\section{Interface pressure of a misfitting silicon plug in a (001) silicon wafer}

A cylindrical plug of heavily doped silicon fills a circular via in a (001) silicon wafer. Its stress-free lattice parameter differs from that of the wafer, so the bonded pair is under stress. For cubic elasticity the in-plane stress in the plug is a uniform pressure, and its value follows in closed form.

\subsection{Premises and conventions}

The axes $x,y,z$ lie along $[100]$, $[010]$ and $[001]$. The via occupies the disk $r<a$ in the $xy$ plane, and its axis is $z$. The premises are as follows.

\begin{enumerate}
\item Strains are small and the material is linearly elastic. Plug and wafer have the same cubic orientation and the same constants $C_{11},C_{12},C_{44}$, which satisfy the stability conditions
\begin{equation}
C_{44}>0,\qquad C_{11}-C_{12}>0,\qquad C_{11}+2C_{12}>0 .
\end{equation}
\item The stress-free plug is strained relative to the stress-free wafer by the isotropic misfit $e$. Positive $e$ means that the free plug is larger.
\item The interface is perfectly bonded: displacement and traction are continuous across it.
\item The wafer is unbounded in the plane, its strain is square-integrable over the plane, and no external load acts.
\item The deformation is plane strain: $u_z=0$, and $u_x,u_y$ do not depend on $z$.
\end{enumerate}

Displacements and total strains $\varepsilon_{ij}=\tfrac12(\partial_iu_j+\partial_ju_i)$ are measured from the stress-free wafer lattice. Tensile stress is positive, and pressure is the negative of normal stress. Indices $i,j,k,l$ run over $x,y$, and repeated indices are summed. The abbreviations
\begin{equation}
S=C_{11}+C_{12},\qquad H=C_{11}-C_{12}-2C_{44},\qquad P_0=(C_{11}+2C_{12})\,e
\end{equation}
are used throughout. Since $3S=2(C_{11}+2C_{12})+(C_{11}-C_{12})$ and $3C_{11}=(C_{11}+2C_{12})+2(C_{11}-C_{12})$, the stability conditions imply $S>0$ and $C_{11}>0$.

\subsection{Reduction to a plane problem}

Stress is produced by the elastic strain, which is the total strain minus the misfit. In the plug, where the total axial strain vanishes,
\begin{equation}
\sigma_{xx}=C_{11}(\varepsilon_{xx}-e)+C_{12}(\varepsilon_{yy}-e)+C_{12}(0-e)
=C_{11}\varepsilon_{xx}+C_{12}\varepsilon_{yy}-P_0 .
\end{equation}
The component $\sigma_{yy}$ follows by exchanging $x$ and $y$, and $\sigma_{xy}=2C_{44}\varepsilon_{xy}$. With $\chi(\mathbf x)=1$ in the disk and $\chi=0$ outside, both regions are covered by
\begin{equation}
\sigma_{ij}=C_{ijkl}\varepsilon_{kl}-P_0\,\chi\,\delta_{ij}.
\label{eq:law}
\end{equation}
The axial shear stresses vanish because the corresponding strains do. The axial normal stress is independent of $z$, so the $z$ component of equilibrium is satisfied.

In-plane equilibrium $\partial_j\sigma_{ij}=0$, taken in the sense of distributions, contains the continuity of traction at $r=a$. It reads
\begin{equation}
C_{ijkl}\,\partial_j\partial_l u_k=P_0\,\partial_i\chi .
\label{eq:eq}
\end{equation}

\subsection{Solution in Fourier space}

The transform is defined by $f(\mathbf x)=\int \hat f(\mathbf k)\,e^{i\mathbf k\cdot\mathbf x}\,d^2k/(2\pi)^2$, with $\mathbf k=k\mathbf n$ and $\mathbf n=(\cos\theta,\sin\theta)$. Define the matrix $K_{ik}(\mathbf n)=C_{ijkl}n_jn_l$. For the cubic crystal,
\begin{equation}
K=\begin{pmatrix}
C_{11}\cos^2\theta+C_{44}\sin^2\theta & (C_{12}+C_{44})\sin\theta\cos\theta\\
(C_{12}+C_{44})\sin\theta\cos\theta & C_{11}\sin^2\theta+C_{44}\cos^2\theta
\end{pmatrix}.
\end{equation}
Equation \eqref{eq:eq} becomes $-k^2K\hat{\mathbf u}=iP_0k\,\mathbf n\,\hat\chi$. Hence
\begin{equation}
\hat{\mathbf u}=-\frac{iP_0\hat\chi}{k}\,\mathbf g,\qquad \mathbf g(\mathbf n)=K^{-1}\mathbf n .
\end{equation}
The transformed strain is therefore
\begin{equation}
\hat\varepsilon_{ij}=P_0\,\hat\chi\,M_{ij}(\mathbf n),\qquad
M_{ij}=\tfrac12(n_ig_j+n_jg_i).
\label{eq:M}
\end{equation}

The inverse exists for every direction. To see this, put $q=\sin^2\theta\cos^2\theta$ and use $\cos^4\theta+\sin^4\theta=1-2q$. The determinant is
\begin{align}
\Delta(\theta)&=C_{11}C_{44}(1-2q)+\left[C_{11}^2+C_{44}^2-(C_{12}+C_{44})^2\right]q\nonumber\\
&=C_{11}C_{44}+S\,H\,q .
\label{eq:det}
\end{align}
It is linear in $q$, which ranges from $0$ to $1/4$. Its end values are
\begin{equation}
\Delta(0)=C_{11}C_{44},\qquad
\Delta(\pi/4)=\tfrac14(C_{11}-C_{12})(S+2C_{44}).
\label{eq:ends}
\end{equation}
Both are positive, so $\Delta>0$ for all $\theta$. Thus $M_{ij}$ is bounded, and the strain in \eqref{eq:M} is square-integrable because $\chi$ is. It is also unique: the difference of two solutions has $K\hat{\mathbf u}=0$ for $k\neq0$, so its strain transform vanishes except at one point, and a square-integrable strain with this property is zero.

\subsection{The strain in the plug is uniform}

The transform of the disk is
\begin{equation}
\hat\chi=2\pi\int_0^a J_0(kr)\,r\,dr=\frac{2\pi a\,J_1(ka)}{k}.
\end{equation}
Insert it in the inverse transform with a convergence factor $e^{-\eta k}$, $\eta>0$, and write $s=\mathbf n\cdot\mathbf x$:
\begin{equation}
\varepsilon_{ij}^{(\eta)}(\mathbf x)=P_0\int_0^{2\pi}\frac{d\theta}{2\pi}\,M_{ij}(\mathbf n)\;
a\int_0^\infty e^{-(\eta-is)k}J_1(ka)\,dk .
\end{equation}
The radial integral is the Laplace transform of $J_1$. For $\operatorname{Re}z>0$ and the root with positive real part,
\begin{equation}
a\int_0^\infty e^{-zk}J_1(ka)\,dk=1-\frac{z}{\sqrt{z^2+a^2}} .
\label{eq:lap}
\end{equation}
At a point inside the disk, $|s|\le|\mathbf x|<a$. With $z=\eta-is$ and $\eta\to0$, the right side tends to
\begin{equation}
1+\frac{is}{\sqrt{a^2-s^2}},
\end{equation}
uniformly in $\theta$ and uniformly on every smaller concentric disk. Replacing $\mathbf n$ by $-\mathbf n$ leaves $M_{ij}$ unchanged and reverses $s$, so the imaginary term integrates to zero. As $\eta\to0$ the regularized strain also converges in the mean-square sense to the strain of \eqref{eq:M}. The two limits agree in the disk, and
\begin{equation}
\varepsilon_{ij}=P_0\,\langle M_{ij}\rangle,\qquad
\langle f\rangle=\frac1{2\pi}\int_0^{2\pi}f(\theta)\,d\theta ,\qquad r<a .
\label{eq:uniform}
\end{equation}
This strain does not depend on position.

The reflection $x\to-x$ reverses $M_{xy}$, so $\langle M_{xy}\rangle=0$. The exchange of $x$ and $y$ gives $\langle M_{xx}\rangle=\langle M_{yy}\rangle$. The plug strain is thus $\varepsilon_{ij}=\varepsilon_0\delta_{ij}$ with
\begin{equation}
\varepsilon_0=\tfrac12P_0\langle N\rangle,\qquad N(\theta)=M_{xx}+M_{yy}=\mathbf n\cdot K^{-1}\mathbf n .
\label{eq:e0}
\end{equation}

\subsection{The angular average}

Inverting the two-by-two matrix $K$ gives
\begin{align}
\Delta N&=\cos^2\theta\,(C_{11}\sin^2\theta+C_{44}\cos^2\theta)
+\sin^2\theta\,(C_{11}\cos^2\theta+C_{44}\sin^2\theta)\nonumber\\
&\quad-2(C_{12}+C_{44})\,q\nonumber\\
&=C_{44}+2Hq .
\end{align}
From \eqref{eq:det}, $2Hq=2(\Delta-C_{11}C_{44})/S$. Substitution yields
\begin{equation}
N=\frac2S+\frac1\Delta\left(C_{44}-\frac{2C_{11}C_{44}}S\right)
=\frac2S-\frac{C_{44}(C_{11}-C_{12})}{S\,\Delta}.
\label{eq:N}
\end{equation}

The remaining average is that of $1/\Delta$. Since $q=\tfrac14\sin^2 2\theta$, the determinant has the form $\Delta=A+B\sin^2 2\theta$, with $A=\Delta(0)$ and $A+B=\Delta(\pi/4)$. With $\varphi=2\theta$ and then $t=\tan\varphi$,
\begin{equation}
\left\langle\frac1\Delta\right\rangle
=\frac2\pi\int_0^{\pi/2}\frac{d\varphi}{A+B\sin^2\varphi}
=\frac2\pi\int_0^\infty\frac{dt}{A+(A+B)t^2}
=\frac1{\sqrt{A(A+B)}} .
\end{equation}
Using the end values \eqref{eq:ends},
\begin{equation}
\left\langle\frac1\Delta\right\rangle
=\frac{2}{\sqrt{C_{11}C_{44}(C_{11}-C_{12})(S+2C_{44})}} .
\end{equation}
The average of \eqref{eq:N} is then
\begin{equation}
\langle N\rangle=\frac2S(1-\kappa),\qquad
\kappa=\sqrt{\frac{C_{44}(C_{11}-C_{12})}{C_{11}(C_{11}+C_{12}+2C_{44})}} .
\label{eq:avg}
\end{equation}

\subsection{The interface pressure}

Equations \eqref{eq:e0} and \eqref{eq:avg} give $\varepsilon_0=P_0(1-\kappa)/S$. The law \eqref{eq:law} then gives, in the plug,
\begin{equation}
\sigma_{xx}=\sigma_{yy}=S\varepsilon_0-P_0=-\kappa P_0,\qquad \sigma_{xy}=0 .
\end{equation}
The in-plane stress is a uniform pressure
\begin{equation}
\boxed{\;p=(C_{11}+2C_{12})\,e\,
\sqrt{\frac{C_{44}(C_{11}-C_{12})}{C_{11}(C_{11}+C_{12}+2C_{44})}}\;}
\label{eq:p}
\end{equation}
Because this stress is proportional to $\delta_{ij}$, the traction on the interface is normal and has the same magnitude at every angle, although the crystal is anisotropic. The pressure does not depend on the radius $a$. A negative misfit makes $p$ negative, which is a tensile traction carried by the bond.

The axial stress in the plug is a separate quantity. The cubic law with zero total axial strain gives
\begin{equation}
\sigma_{zz}=2C_{12}\varepsilon_0-P_0 .
\label{eq:zz}
\end{equation}

\subsection{Isotropic check}

If $C_{44}=(C_{11}-C_{12})/2=\mu$, then $S+2C_{44}=2C_{11}$ and $\kappa=\mu/C_{11}$. A direct calculation must give the same value. In an isotropic matrix the displacement $u_r=pa^2/(2\mu r)$ has $\varepsilon_{rr}=-\varepsilon_{\theta\theta}$, so its stresses are $\sigma_{rr}=-pa^2/r^2$ and $\sigma_{\theta\theta}=pa^2/r^2$. These satisfy radial equilibrium and put the pressure $p$ on the interface. Continuity of displacement requires $\varepsilon_0=p/(2\mu)$, and the plug law requires $S\varepsilon_0-P_0=-p$. Eliminating $\varepsilon_0$,
\begin{equation}
p=\frac{P_0}{1+S/(2\mu)}=\frac{2\mu P_0}{S+2\mu}=\frac{\mu P_0}{C_{11}},
\end{equation}
in agreement with \eqref{eq:p}.

At fixed $C_{11}$, $C_{12}$ and $e>0$, the pressure \eqref{eq:p} increases with $C_{44}$, because $C_{44}/(S+2C_{44})$ does. A crystal with $C_{44}>(C_{11}-C_{12})/2$ therefore has a larger interface pressure than the isotropic medium with the same $C_{11}$ and $C_{12}$.

\subsection{Hoop stress on the wafer side}

The pressure is independent of angle, but the hoop stress in the adjacent wafer is not. Let $\mathbf n$ now be the outward interface normal at polar angle $\theta$. The displacement is continuous, so its tangential derivative is continuous too, and the jump of the gradient has the form
\begin{equation}
\partial_lu_k\big|_{\rm plug}-\partial_lu_k\big|_{\rm wafer}=b_kn_l .
\end{equation}
Continuity of traction, with \eqref{eq:law}, requires $K\mathbf b-P_0\mathbf n=0$, hence $\mathbf b=P_0\mathbf g$. The in-plane dilatation on the wafer side is therefore $2\varepsilon_0-P_0N(\theta)$.

In the wafer, $\sigma_{xx}+\sigma_{yy}=S(\varepsilon_{xx}+\varepsilon_{yy})$. The sum of normal stresses is the same in polar axes, and $\sigma_{rr}=-p$ at the interface. With $S\varepsilon_0=P_0-p$ and \eqref{eq:N},
\begin{equation}
\sigma_{\theta\theta}=p+2(P_0-p)-SP_0N
=-p+\frac{P_0\,C_{44}(C_{11}-C_{12})}{\Delta(\theta)} .
\label{eq:hoop}
\end{equation}
At the $\langle100\rangle$ and $\langle110\rangle$ points of the interface this becomes
\begin{align}
\sigma_{\theta\theta}(0)&=-p+P_0\,\frac{C_{11}-C_{12}}{C_{11}},\\
\sigma_{\theta\theta}(\pi/4)&=-p+\frac{4P_0C_{44}}{S+2C_{44}} .
\end{align}
For $H<0$ and $e>0$ the hoop stress is largest at the $\langle110\rangle$ points, where $\Delta$ is smallest.

\subsection{Numerical illustration}

Take a plug with an assumed misfit $e=0.05\,\%$, and assign to both plug and wafer the compiled silicon values (Oses 2018) $C_{11}=165.64$ GPa, $C_{12}=63.94$ GPa and $C_{44}=79.51$ GPa. The equality of the plug constants with those of silicon is a model assumption, and the stresses below belong to this model.

The fully constrained in-plane stress has magnitude $P_0=147$ MPa, and the reduction factor is $\kappa=0.354$. Equation \eqref{eq:p} gives
\begin{equation}
p=\kappa P_0=52.0\ \text{MPa}.
\end{equation}
The plug is in compression. Its total in-plane strain is $\varepsilon_0=0.0413\,\%$, and \eqref{eq:zz} gives the axial stress $\sigma_{zz}=-94.0$ MPa.

Replacing $C_{44}$ by $(C_{11}-C_{12})/2$ while keeping the other two constants would give a pressure of 45.1 MPa. The cubic result is larger by the factor 1.15, as the inequality $C_{44}>(C_{11}-C_{12})/2$ requires. On the wafer side of the interface, \eqref{eq:hoop} gives hoop tensions of 38.1 MPa at the $\langle100\rangle$ points and 68.1 MPa at the $\langle110\rangle$ points, while the pressure is 52.0 MPa at both.

The polar angle $\theta$ runs over one quadrant of the interface in the plot of the wafer-side hoop stress \eqref{eq:hoop}, with the silicon constants and the misfit $e=0.05\,\%$ held fixed. The hoop stress rises from its minimum at the $\langle100\rangle$ points to its maximum at the $\langle110\rangle$ point and crosses the level of the pressure $p$, which is the same at every angle.

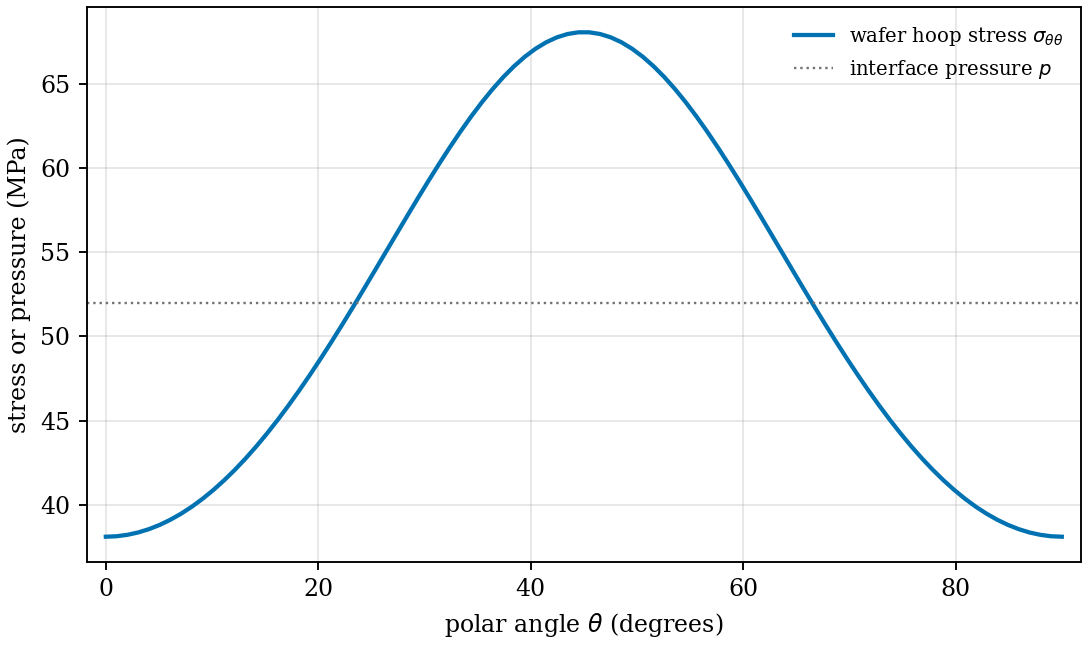

